Dear colleague,

The floating potential of an isolated surface under your beam follows from one charge balance. Positive charge arrives with the beam ions and the flood ions, and more positive charge is left behind by each secondary electron that escapes. Flood electrons cancel this charge, and the surface potential sets how many of them arrive. I first state the premises, then derive the potential, its range of validity and the time it takes to settle, and finally put in your antimony beam.

\section*{Conventions and premises}

The elementary charge is $e>0$ and the electron mass is $m$. The symbols $J_b$, $J_i$ and $J_{e0}$ denote magnitudes of current densities and are positive. A net current density counts as positive when it makes the surface charge more positive. The electron temperature $T_e$ is an energy, so that $T_e/e$ is a voltage. When $T_e$ is quoted in eV, $T_e/e$ is the same number in volts. The surface potential $V$ is measured from a reference plane in the flood plasma, where the potential $\phi$ is zero.

The premises are these.

\begin{enumerate}
\item The geometry is planar. The potential depends on the distance from the surface alone, and it varies monotonically from zero at the reference plane to $V$ at the surface. Particles cross this region without collisions.
\item The beam ions are singly charged and arrive with current density $J_b$ at each $V$ considered. Each one leaves its charge $+e$ on the surface and releases on average $g$ secondary electrons, with $g$ independent of $V$.
\item For $V\le 0$ the flood ions deliver a current density $J_i$ that does not depend on $V$. For $V>0$ they deliver at most $J_i$.
\item At the reference plane, the flood electrons moving toward the surface have a Maxwellian velocity distribution with temperature $T_e$ and density parameter $n$. Those that reach the surface stay there.
\item Flood ions and flood electrons release no secondary electrons. Secondary electrons that have crossed the reference plane do not come back.
\item The surface is isolated: no charge flows through the oxide or along it.
\end{enumerate}

\section*{The flood-electron current}

Take $V\le 0$ and let $v$ be the velocity component toward the surface, measured at the reference plane. The planar potential exerts no force parallel to the surface, so the motion along the normal conserves its own energy. At a point of potential $\phi$ the kinetic energy of the normal motion is
\begin{equation}
K(\phi)=\tfrac12 m v^2+e\phi .
\label{eq:energy}
\end{equation}
The potential falls monotonically to $V$, so this energy is smallest at the surface. An electron therefore arrives if $\tfrac12 mv^2+eV>0$, that is, if $v$ exceeds
\begin{equation}
v_c=\sqrt{\frac{-2eV}{m}} .
\label{eq:vc}
\end{equation}
Slower electrons are turned back before they reach the surface.

For $v>0$ the Maxwellian distribution of the normal velocity is
\begin{equation}
f(v)=n\sqrt{\frac{m}{2\pi T_e}}\,
\exp\!\left(-\frac{mv^2}{2T_e}\right).
\label{eq:maxwell}
\end{equation}
The flux carried by electrons between $v$ and $v+dv$ is $v f(v)\,dv$. In a steady planar flow without collisions, the flux of those electrons that arrive is the same at the surface as at the reference plane. The collected electron current density is therefore
\begin{equation}
J_e(V)=e\int_{v_c}^{\infty} v f(v)\,dv .
\label{eq:flux}
\end{equation}
Substitute $w=mv^2/(2T_e)$, for which $v\,dv=(T_e/m)\,dw$. By \eqref{eq:vc} the lower limit becomes $w_c=-eV/T_e$, and
\begin{equation}
J_e(V)=en\sqrt{\frac{m}{2\pi T_e}}\,\frac{T_e}{m}
\int_{-eV/T_e}^{\infty}e^{-w}\,dw
=en\sqrt{\frac{T_e}{2\pi m}}\;e^{eV/T_e}.
\label{eq:integral}
\end{equation}
At $V=0$ the exponential equals one. The prefactor is thus the full Maxwellian flux current,
\begin{equation}
J_{e0}=en\sqrt{\frac{T_e}{2\pi m}},\qquad
J_e(V)=J_{e0}\,e^{eV/T_e}\quad (V\le0).
\label{eq:je}
\end{equation}
The exponential is the fraction of the incoming flood-electron flux that overcomes the retarding potential.

\section*{The positive charge supply}

A secondary electron starts at the surface with a velocity directed outward. For $V\le0$ the potential does not decrease on its way to the plasma, so its potential energy $-e\phi$ does not increase. Its outward kinetic energy never falls below the starting value, and it reaches the reference plane. By premise 5 it does not return.

One beam ion therefore adds $+e$ by its arrival and $+ge$ through the electrons it releases. The beam ions arrive at a rate $J_b/e$ per unit area, so together they charge the surface at the rate $J_b(1+g)$. Adding the flood ions gives the total positive supply
\begin{equation}
S=J_b(1+g)+J_i ,
\label{eq:supply}
\end{equation}
which does not depend on $V$ as long as $V\le0$.

\section*{The floating potential}

By premise 6 the surface charge changes through these currents alone. The net charging current density is
\begin{equation}
J_{\rm net}(V)=S-J_{e0}\,e^{eV/T_e}\qquad (V\le 0).
\label{eq:net}
\end{equation}
In the steady state it vanishes, which means
\begin{equation}
J_{e0}\,e^{eV_f/T_e}=J_b(1+g)+J_i .
\label{eq:balance}
\end{equation}
Dividing by $J_{e0}$ and taking the logarithm gives the floating potential:
\begin{equation}
V_f=\frac{T_e}{e}\ln\frac{J_b(1+g)+J_i}{J_{e0}}
=-\frac{T_e}{e}\ln\frac{J_{e0}}{J_b(1+g)+J_i}.
\label{eq:result}
\end{equation}
Both forms are the same statement. In the second one the argument of the logarithm exceeds one when $V_f$ is negative, so the minus sign shows the polarity directly.

If you want the potential relative to the grounded chamber, add the potential $V_p$ of the reference plane relative to ground. The surface then stands at $V_p+V_f$. This sum is positive when $V_p>-V_f$, even though the surface is negative relative to the plasma.

\section*{Range of validity}

Equation~\eqref{eq:result} was derived for $V_f\le0$. The logarithm is negative when
\begin{equation}
J_b(1+g)+J_i<J_{e0},
\qquad\text{or}\qquad
J_b<J_b^{\max}=\frac{J_{e0}-J_i}{1+g}.
\label{eq:valid}
\end{equation}
The second form gives the beam current density at which the surface would reach the plasma potential.

It remains to exclude a second steady state at positive potential when \eqref{eq:valid} holds. For $V>0$ each flood electron moving toward the surface is accelerated and arrives, so the collected current density is $J_{e0}$. Some secondary electrons may now be pulled back. Let $\eta$ be the fraction that escapes and let $\chi J_i$ be the flood-ion current density that still arrives, with both factors between zero and one. Then
\begin{equation}
J_{\rm net}=J_b(1+\eta g)+\chi J_i-J_{e0}\le S-J_{e0}<0 .
\label{eq:positive}
\end{equation}
The net current is negative at each positive $V$, so no balance exists there. For $V\le0$ the exponential in \eqref{eq:net} increases strictly with $V$, so the balance has one root. Under the premises and condition \eqref{eq:valid}, the floating potential is therefore unique.

If instead $S>J_{e0}$, equation~\eqref{eq:net} gives $J_{\rm net}\ge S-J_{e0}>0$ for each $V\le0$. The surface then charges up to positive potentials. Equation~\eqref{eq:result} would return a positive number in this case, but that number does not follow from the premises, because the exponential electron current in \eqref{eq:je} was derived for $V\le0$, whereas at positive $V$ the collected electron current density stays at $J_{e0}$. The balance at positive $V$ needs $\eta$ and $\chi$ as functions of $V$. If even $J_b>J_{e0}$, the middle expression in \eqref{eq:positive} is positive for each allowed $\eta$ and $\chi$, and this model has no steady state at all.

\section*{What the beam changes}

With the beam off and the flood unchanged, setting $J_b=0$ in \eqref{eq:result} gives
\begin{equation}
V_{\rm off}=\frac{T_e}{e}\ln\frac{J_i}{J_{e0}} .
\label{eq:off}
\end{equation}
Subtracting this from \eqref{eq:result} removes $J_{e0}$ and leaves the shift caused by the beam,
\begin{equation}
\Delta V=V_f-V_{\rm off}
=\frac{T_e}{e}\ln\!\left[1+\frac{J_b(1+g)}{J_i}\right]>0 .
\label{eq:shift}
\end{equation}
The beam makes the surface less negative. The same expression gives the potential difference between an area under the beam and an area beside it, if both see the same flood and each is wide enough for the planar premise to hold in it.

You can also solve \eqref{eq:shift} for the yield. Exponentiating, subtracting one and multiplying by $J_i/J_b$ gives $1+g$, hence
\begin{equation}
g=\frac{J_i}{J_b}\left(e^{e\Delta V/T_e}-1\right)-1 .
\label{eq:yield}
\end{equation}
A reading of the shift therefore determines $g$ once $J_i/J_b$ and $T_e$ are known, and it does so without a value for $J_{e0}$.

Two ways of adjusting the flood have different effects. Suppose first that its density is raised at fixed temperature, so that $J_i$ and $J_{e0}$ are both multiplied by a factor $k$. Equation~\eqref{eq:result} becomes
\begin{equation}
V_f(k)=\frac{T_e}{e}\ln\frac{J_b(1+g)+kJ_i}{kJ_{e0}}
\;\longrightarrow\;\frac{T_e}{e}\ln\frac{J_i}{J_{e0}}
\qquad(k\to\infty).
\label{eq:density}
\end{equation}
The potential under the beam approaches the potential beside it, and the difference \eqref{eq:shift} tends to zero. The common potential is $V_{\rm off}$, however, and not zero. A denser flood of this kind evens out the surface potential without bringing the surface to the plasma potential.

Suppose next that the temperature changes while $n$ and the supply $S$ stay fixed. By \eqref{eq:je}, $J_{e0}$ is proportional to $\sqrt{T_e}$, so $\ln J_{e0}$ contributes $1/(2T_e)$ to the derivative. The product rule applied to the second form of \eqref{eq:result} gives
\begin{equation}
\left(\frac{\partial V_f}{\partial T_e}\right)_{n,S}
=-\frac1e\left[\ln\frac{J_{e0}}{S}+\frac12\right].
\label{eq:temperature}
\end{equation}
In the range \eqref{eq:valid} the logarithm is positive and the derivative is negative. Cooler flood electrons therefore bring the surface closer to the plasma potential under these conditions.

\section*{How the surface settles}

The steady state matters to you if it is reached while the beam stays on the spot. To find the time, add two premises. First, a change $dV$ of the surface potential requires a change $C\,dV$ of the surface charge density, with a constant capacitance per area $C$. Second, the currents follow the momentary potential as they would in a steady state. For $V\le0$, equation~\eqref{eq:net} then gives
\begin{equation}
C\,\frac{dV}{dt}=S-J_{e0}\,e^{eV/T_e}.
\label{eq:ode}
\end{equation}
Measure the departure from balance by $u=e(V-V_f)/T_e$. Because $J_{e0}e^{eV_f/T_e}=S$, the electron term equals $Se^u$, and
\begin{equation}
\frac{du}{dt}=\frac{1-e^u}{\tau},\qquad
\tau=\frac{C\,T_e}{e\,S}.
\label{eq:u}
\end{equation}
The substitution $y=e^{-u}$ makes this equation linear:
\begin{equation}
\frac{dy}{dt}=-y\,\frac{du}{dt}=-\frac{y-1}{\tau}.
\label{eq:y}
\end{equation}
Hence $y-1$ decays as $e^{-t/\tau}$. Let $V_0\le0$ be the initial potential and $u_0=e(V_0-V_f)/T_e$. Returning to $V$ gives
\begin{equation}
V(t)=V_f-\frac{T_e}{e}\ln\!\left[1+\left(e^{-u_0}-1\right)e^{-t/\tau}\right].
\label{eq:time}
\end{equation}
The bracket moves monotonically from $e^{-u_0}$ to one. The potential therefore moves monotonically from $V_0$ to $V_f$ and does not leave the range $V\le0$ on the way. This also proves that the floating state is stable against each such initial departure.

Let the flood alone act first, so that the surface starts at $V_0=V_{\rm off}$, and switch the beam on at $t=0$. Then $-u_0=e\Delta V/T_e$, and \eqref{eq:shift} gives $e^{-u_0}-1=J_b(1+g)/J_i$. The surface is still a voltage $\delta$ below its final value, with $0<\delta<\Delta V$, when the bracket in \eqref{eq:time} equals $e^{e\delta/T_e}$. Solving for the time yields
\begin{equation}
t_\delta=\tau\ln\frac{J_b(1+g)/J_i}{e^{e\delta/T_e}-1}.
\label{eq:settle}
\end{equation}

\section*{Your antimony beam}

Your Sb$^+$ beam carries 1 mA over 10 cm$^2$, and the secondary yield is $g=2$. I take the current as uniform over this area. The beam current density is then $J_b=0.100$ mA/cm$^2$, and with its secondaries the beam charges the surface at $J_b(1+g)=0.300$ mA/cm$^2$. The ion mass does not appear in the balance. The species enters through its single charge and the given yield.

For the flood I use a model plasma with an assumed electron temperature of 2 eV, an assumed ion current density $J_i=0.2$ mA/cm$^2$ and an assumed Maxwellian electron flux current density $J_{e0}=40$ mA/cm$^2$. The total positive supply is $S=0.500$ mA/cm$^2$. It is smaller than $J_{e0}$, so condition \eqref{eq:valid} holds and \eqref{eq:result} applies:
\begin{equation}
V_f=-\frac{T_e}{e}\ln\frac{J_{e0}}{S}
=-8.76\ \mathrm{V}.
\label{eq:number}
\end{equation}
The surface thus floats 8.76 V below the flood plasma. At this potential 1.25\% of the incoming flood-electron flux reaches the surface, which is the fraction needed to cancel $S$.

With the beam off, the same flood gives a potential 10.6 V below the plasma. Switching the beam on raises the surface by $\Delta V=1.83$ V. The surface would reach the plasma potential at a beam current density of $J_b^{\max}=13.3$ mA/cm$^2$, with the flood and the yield unchanged.

How does the floating potential depend on the beam current density? The plot shows $V_f$ from \eqref{eq:result} against $J_b$, with $g=2$, $T_e=2$ eV, $J_i=0.2$ mA/cm$^2$ and $J_{e0}=40$ mA/cm$^2$ held fixed. A weak beam leaves the surface close to $V_{\rm off}$, your beam lies where the curve has begun to rise, and toward $J_b^{\max}$ the surface approaches the plasma potential.

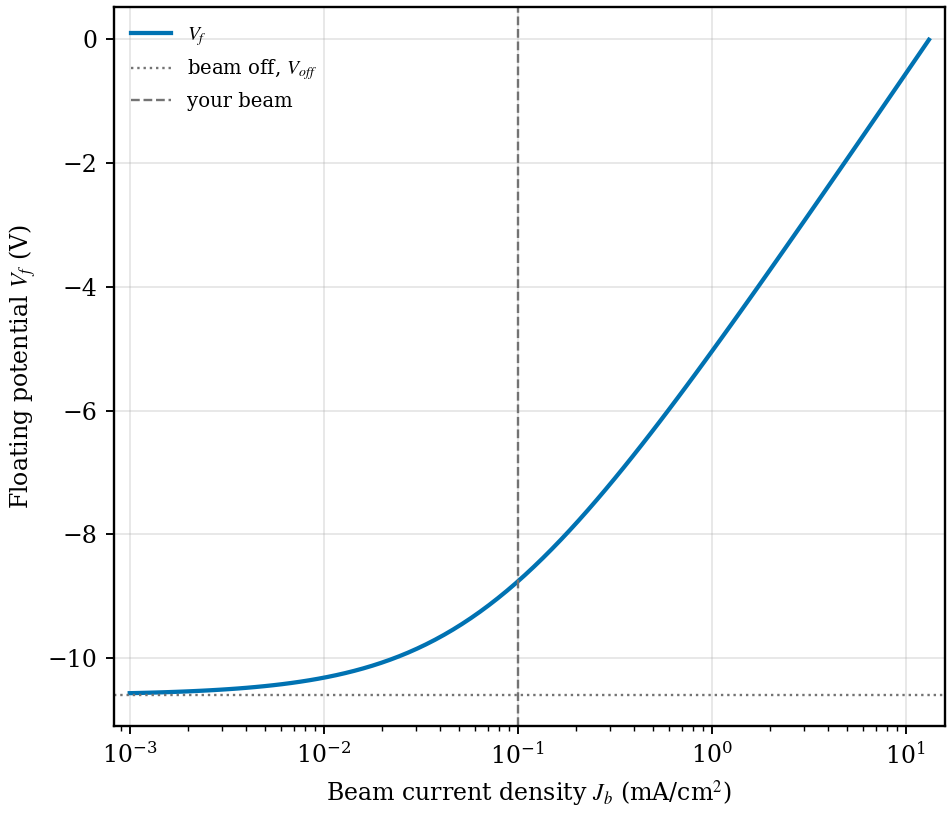

For the settling time I take a model oxide with an assumed thickness $d=100$ nm and an assumed relative permittivity $\varepsilon_r=4$. The substrate is held at a fixed potential, and the charge associated with the field on the plasma side is left out of $C$. Then $C=\varepsilon_r\varepsilon_0/d$, where $\varepsilon_0$ is the vacuum permittivity, and \eqref{eq:u} gives $\tau=0.142$ ms. After the beam is switched on, equation~\eqref{eq:settle} puts the surface within 0.1 V of its floating potential after 0.478 ms. A spot that stays under the beam for longer than this is described by \eqref{eq:number} to within that voltage. These potentials and times belong to the model flood and the model oxide; with your own values of $T_e$, $J_i$, $J_{e0}$ and $C$, the same equations give those of your wafer under the stated premises.